\section*{The Kauzmann temperature from the excess entropy}

Consider a one-component substance at fixed pressure. It has one crystalline phase, which melts at the temperature $T_m$ with an enthalpy of melting $\Delta H_m>0$. Temperatures are absolute, and extensive quantities are taken per mole. Below $T_m$ the liquid is taken to be supercooled: it has not crystallised, but it is in internal equilibrium and has state functions of its own. At the fixed pressure each phase then obeys
\begin{equation}\label{eq:thermo}
dH=T\,dS=C_p\,dT,\qquad G=H-TS .
\end{equation}

An \emph{excess} quantity is the value for the liquid minus the value for the crystal at the same temperature and pressure. Thus $S_{\mathrm{ex}}=S_{\mathrm{liq}}-S_{\mathrm{cr}}$, and likewise for $H_{\mathrm{ex}}$ and $G_{\mathrm{ex}}$. The excess heat capacity $\Delta C_p=C_{p,\mathrm{liq}}-C_{p,\mathrm{cr}}$ is taken to be continuous and positive for $0<T\le T_m$. The \emph{Kauzmann temperature} $T_K$ is the positive temperature below $T_m$ at which $S_{\mathrm{ex}}$ vanishes when it is continued downward with a stated law for $\Delta C_p$.

\paragraph{Stop and predict.} The liquid has the larger heat capacity. Does cooling widen or narrow the entropy gap between liquid and crystal?

\subsection*{Problem 1. The excess entropy below the melting point}

Find $S_{\mathrm{ex}}$ at $T_m$ and at a lower temperature $T$. Write down the condition that fixes $T_K$, and decide how many solutions it can have.

\paragraph{Solution.} At $T_m$ the two phases coexist, so $G_{\mathrm{ex}}(T_m)=\Delta H_m-T_mS_{\mathrm{ex}}(T_m)=0$. The entropy of melting is therefore
\begin{equation}\label{eq:melt}
\Delta S_m\equiv S_{\mathrm{ex}}(T_m)=\frac{\Delta H_m}{T_m}>0 .
\end{equation}
Subtracting Eq.~\eqref{eq:thermo} for the crystal from the same equation for the liquid gives
\begin{equation}\label{eq:slope}
\frac{dS_{\mathrm{ex}}}{dT}=\frac{\Delta C_p}{T}>0 .
\end{equation}
Cooling narrows the gap, because the liquid loses more entropy per kelvin than the crystal does. Integration from $T$ to $T_m$ yields
\begin{equation}\label{eq:sex}
S_{\mathrm{ex}}(T)=\Delta S_m-\int_T^{T_m}\frac{\Delta C_p(T')}{T'}\,dT' .
\end{equation}
The excess entropy vanishes when the integral has used up the entropy of melting:
\begin{equation}\label{eq:cond}
\int_{T_K}^{T_m}\frac{\Delta C_p(T)}{T}\,dT=\Delta S_m .
\end{equation}
By Eq.~\eqref{eq:slope}, $S_{\mathrm{ex}}$ is strictly increasing in $T$, so there is at most one solution. The integral in Eq.~\eqref{eq:sex} grows continuously from zero as $T$ is lowered, so a solution exists if the integral exceeds $\Delta S_m$ at some positive temperature. Below $T_K$ the continued liquid would have less entropy than the crystal.

\paragraph{Stop and predict.} Suppose that $\Delta C_p$ is constant. If this constant is doubled at fixed $T_m$ and $\Delta S_m$, does $T_K$ rise or fall?

\subsection*{Problem 2. A constant excess heat capacity}

Let $\Delta C_p=C$, a positive constant. Find $S_{\mathrm{ex}}(T)$ and the Kauzmann temperature $T_{K,\mathrm{c}}$ of this constant law.

\paragraph{Solution.} The integrand in Eq.~\eqref{eq:sex} is $C/T'$, so
\begin{equation}\label{eq:sconst}
S_{\mathrm{ex}}(T)=\Delta S_m-C\ln\frac{T_m}{T} .
\end{equation}
Each halving of the temperature removes the same excess entropy, $C\ln 2$, and a zero exists for every finite $\Delta S_m$. Setting $S_{\mathrm{ex}}=0$ gives $\ln(T_m/T_{K,\mathrm{c}})=\Delta S_m/C$, that is,
\begin{equation}\label{eq:tkconst}
T_{K,\mathrm{c}}=T_m\exp\left(-\frac{\Delta S_m}{C}\right).
\end{equation}
Eliminating $\Delta S_m$ between the last two equations leaves
\begin{equation}\label{eq:sconst2}
S_{\mathrm{ex}}(T)=C\ln\frac{T}{T_{K,\mathrm{c}}} .
\end{equation}
Doubling $C$ halves the exponent in Eq.~\eqref{eq:tkconst} and replaces $T_{K,\mathrm{c}}/T_m$ by its square root. This ratio lies between 0 and 1, so the Kauzmann temperature rises.

\paragraph{Stop and predict.} Equation~\eqref{eq:sconst2} is a straight line when plotted against $\ln T$. Which variable gives a straight line if $\Delta C_p$ is inversely proportional to $T$?

\subsection*{Problem 3. A hyperbolic excess heat capacity}

Let $\Delta C_p=K/T$, where $K$ is a positive constant with the dimension of a molar energy. Find $S_{\mathrm{ex}}(T)$ and the Kauzmann temperature $T_{K,\mathrm{h}}$ of this hyperbolic law.

\paragraph{Solution.} The integrand is now $K/T'^2$, with antiderivative $-K/T'$. Hence
\begin{equation}\label{eq:shyp}
S_{\mathrm{ex}}(T)=\Delta S_m-K\left(\frac{1}{T}-\frac{1}{T_m}\right).
\end{equation}
The subtracted term grows without bound as $T\to0$, so a zero again exists. It lies at
\begin{equation}\label{eq:tkhyp}
\frac{1}{T_{K,\mathrm{h}}}=\frac{1}{T_m}+\frac{\Delta S_m}{K} .
\end{equation}
The constant terms in Eq.~\eqref{eq:shyp} add up to $\Delta S_m+K/T_m=K/T_{K,\mathrm{h}}$, and so
\begin{equation}\label{eq:shyp2}
S_{\mathrm{ex}}(T)=K\left(\frac{1}{T_{K,\mathrm{h}}}-\frac{1}{T}\right).
\end{equation}
The excess entropy is a straight line against $1/T$, with slope $-K$, and it crosses zero at $1/T_{K,\mathrm{h}}$.

\paragraph{Stop and predict.} Give both laws the same value of $\Delta C_p$ at $T_m$. Which one reaches zero excess entropy first on cooling? Must every positive $\Delta C_p$ lead to a zero?

\subsection*{Problem 4. Dependence on the law of continuation}

Let $\Delta C_p(T_m)=C$, and define $x=\Delta S_m/C>0$. (a) Compare the two Kauzmann temperatures. (b) Look for a zero of $S_{\mathrm{ex}}$ under the linear law $\Delta C_p=CT/T_m$.

\paragraph{Solution.} (a) Matching at $T_m$ requires $K=CT_m$. Equations~\eqref{eq:tkconst} and \eqref{eq:tkhyp} become
\begin{equation}\label{eq:compare}
\frac{T_{K,\mathrm{c}}}{T_m}=e^{-x},\qquad \frac{T_{K,\mathrm{h}}}{T_m}=\frac{1}{1+x} .
\end{equation}
For $x>0$ every term of the exponential series is positive, so $e^x>1+x$ and
\begin{equation}\label{eq:order}
T_{K,\mathrm{c}}<T_{K,\mathrm{h}}<T_m .
\end{equation}
The hyperbolic law reaches zero first: $CT_m/T$ exceeds $C$ throughout the supercooled range, and so removes more entropy in each temperature interval. Expanding Eq.~\eqref{eq:compare} for small $x$ gives
\begin{equation}
\frac{T_{K,\mathrm{h}}-T_{K,\mathrm{c}}}{T_m}=\frac{x^2}{2}+O(x^3),
\end{equation}
so the two results agree through first order in $x$.

(b) The integrand in Eq.~\eqref{eq:sex} is the constant $C/T_m$, which gives
\begin{equation}\label{eq:slin}
S_{\mathrm{ex}}(T)=C\left(x-1+\frac{T}{T_m}\right).
\end{equation}
For $x<1$ this vanishes at $T_m(1-x)$. For $x\ge1$ it is positive at every positive temperature, and there is no Kauzmann temperature. Both the value and the existence of $T_K$ thus depend on the law chosen for $\Delta C_p$.

\paragraph{Stop and predict.} At $T_K$ liquid and crystal have equal entropies. Do they also have equal Gibbs energies, so that they could coexist there?

\subsection*{Problem 5. The Gibbs energy at the Kauzmann temperature}

Find the sign of $G_{\mathrm{ex}}(T_K)$. Evaluate it for the constant and hyperbolic laws, matched at $T_m$.

\paragraph{Solution.} Equation~\eqref{eq:thermo} gives $dG=-S\,dT$ for each phase, so $dG_{\mathrm{ex}}/dT=-S_{\mathrm{ex}}$. With $G_{\mathrm{ex}}(T_m)=0$,
\begin{equation}\label{eq:gex}
G_{\mathrm{ex}}(T_K)=\int_{T_K}^{T_m}S_{\mathrm{ex}}(T)\,dT>0 ,
\end{equation}
because $S_{\mathrm{ex}}$ is positive above $T_K$. The phases do not coexist at $T_K$. The slope $-S_{\mathrm{ex}}$ is positive below $T_K$ and negative above it, so the Gibbs energy released by crystallisation has its maximum at $T_K$.

Since $S_{\mathrm{ex}}(T_K)=0$, the excess Gibbs energy there equals the excess enthalpy, which follows from integrating $dH_{\mathrm{ex}}=\Delta C_p\,dT$:
\begin{equation}
G_{\mathrm{ex}}(T_K)=H_{\mathrm{ex}}(T_K)=\Delta H_m-\int_{T_K}^{T_m}\Delta C_p\,dT .
\end{equation}
The last integral is $C(T_m-T_{K,\mathrm{c}})$ for the constant law and $K\ln(T_m/T_{K,\mathrm{h}})$ for the hyperbolic law. Inserting $\Delta H_m=CT_mx$, $K=CT_m$ and Eq.~\eqref{eq:compare} gives
\begin{equation}\label{eq:gk}
\begin{aligned}
G_{\mathrm{ex}}(T_{K,\mathrm{c}})&=CT_m\left(x-1+e^{-x}\right),\\
G_{\mathrm{ex}}(T_{K,\mathrm{h}})&=CT_m\left[x-\ln(1+x)\right].
\end{aligned}
\end{equation}

\paragraph{Stop and predict.} Suppose that the liquid turns into a glass above $T_K$, and that the glass has the heat capacity of the crystal. What does Eq.~\eqref{eq:sex} give on further cooling?

\subsection*{Problem 6. A model for liquid selenium}

Represent liquid Se by a model one-component chalcogen melt with the assumed parameters $T_m=500$~K, $\Delta H_m=6$~kJ/mol and $\Delta C_p(T_m)=C=10$~J/(mol\,K). The model liquid stays in internal equilibrium down to an assumed glass transition temperature $T_g=300$~K. Below $T_g$ it is a glass with the heat capacity of the crystal, and its excess entropy is defined by Eq.~\eqref{eq:sex} with $\Delta C_p=0$ in that range. All results below belong to this model and are not measured properties of selenium.

(a) Find the Kauzmann temperature by continuing the equilibrium liquid with each of the three laws. (b) For the constant and hyperbolic laws, find $G_{\mathrm{ex}}(T_K)$ and the excess entropy left at $T_g$. (c) Match a constant law to the hyperbolic one at $T_g$ instead of $T_m$, and compare their Kauzmann temperatures.

\paragraph{Solution.} (a) Equation~\eqref{eq:melt} gives $\Delta S_m=12$~J/(mol\,K). Hence $x=1.20$, and the hyperbolic law has $K=CT_m=5$~kJ/mol. From Eqs.~\eqref{eq:tkconst} and \eqref{eq:tkhyp},
\begin{equation}
T_{K,\mathrm{c}}=150.6\ \mathrm{K},\qquad T_{K,\mathrm{h}}=227.3\ \mathrm{K}.
\end{equation}
They differ by 76.7~K, in the order required by Eq.~\eqref{eq:order}. Because $x>1$, the linear law has no Kauzmann temperature: Eq.~\eqref{eq:slin} tends to 2~J/(mol\,K) as $T\to0$.

(b) Equation~\eqref{eq:gk} gives the Gibbs energies, and Eqs.~\eqref{eq:sconst2} and \eqref{eq:shyp2} give the entropies:
\begin{center}
\begin{tabular}{lcc}
\hline
 & $\Delta C_p=C$ & $\Delta C_p=K/T$ \\
\hline
$G_{\mathrm{ex}}(T_K)$ in kJ/mol & 2.51 & 2.06 \\
$T_g-T_K$ in K & 149.4 & 72.7 \\
$S_{\mathrm{ex}}(T_g)$ in J/(mol\,K) & 6.89 & 5.33 \\
$S_{\mathrm{ex}}(T_g)/\Delta S_m$ & 0.574 & 0.444 \\
\hline
\end{tabular}
\end{center}
Under both laws $T_g$ lies above $T_K$, so $S_{\mathrm{ex}}(T_g)$ is positive. Below $T_g$ the integrand in Eq.~\eqref{eq:sex} is zero, and the model glass keeps this excess entropy. The zero at $T_K$ belongs to the continued equilibrium liquid and is not reached by the cooled sample.

\paragraph{Stop and predict.} Does the order in Eq.~\eqref{eq:order} survive when the laws are matched at $T_g$?

\medskip
(c) The new constant is $C'=K/T_g=16.7$~J/(mol\,K), and Eq.~\eqref{eq:tkconst} gives
\begin{equation}
T'_{K,\mathrm{c}}=T_m\exp\left(-\frac{\Delta S_m}{C'}\right)=243.4\ \mathrm{K}.
\end{equation}
This lies above $T_{K,\mathrm{h}}$, so for these parameters the order is reversed. Between $T_g$ and $T_m$ the constant $C'$ exceeds $K/T$, and it leaves an excess entropy of 3.49~J/(mol\,K) at $T_g$, less than the 5.33~J/(mol\,K) of the hyperbolic law. Below $T_g$ the hyperbolic law removes entropy faster, but it does not make up the difference before the constant law reaches zero. The model melt therefore has $T_K=227.3$~K under the hyperbolic law, while the constant law gives 150.6~K when matched at $T_m$ and 243.4~K when matched at $T_g$.

The excess entropy $S_{\mathrm{ex}}$ of the continued equilibrium liquid is plotted against $T$ for the four choices of $\Delta C_p$, all with $T_m=500$~K and $\Delta S_m=12$~J/(mol\,K). The three laws matched at $T_m$ start with the same slope and separate on cooling, while the constant $C'$ gives a steeper start and reaches zero first. Each zero crossing is a Kauzmann temperature and lies below $T_g=300$~K, where the liquid is only a continuation; the linear law stays positive.

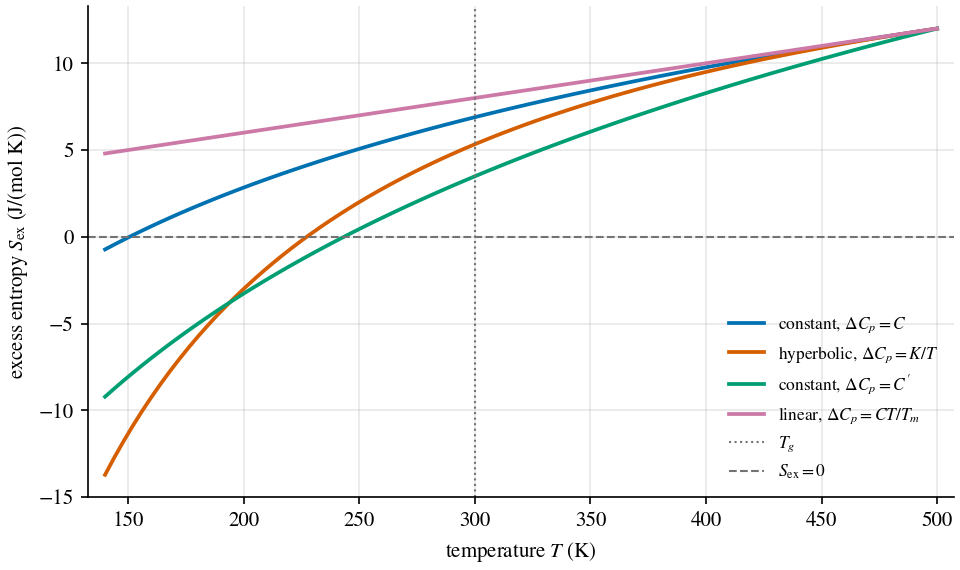

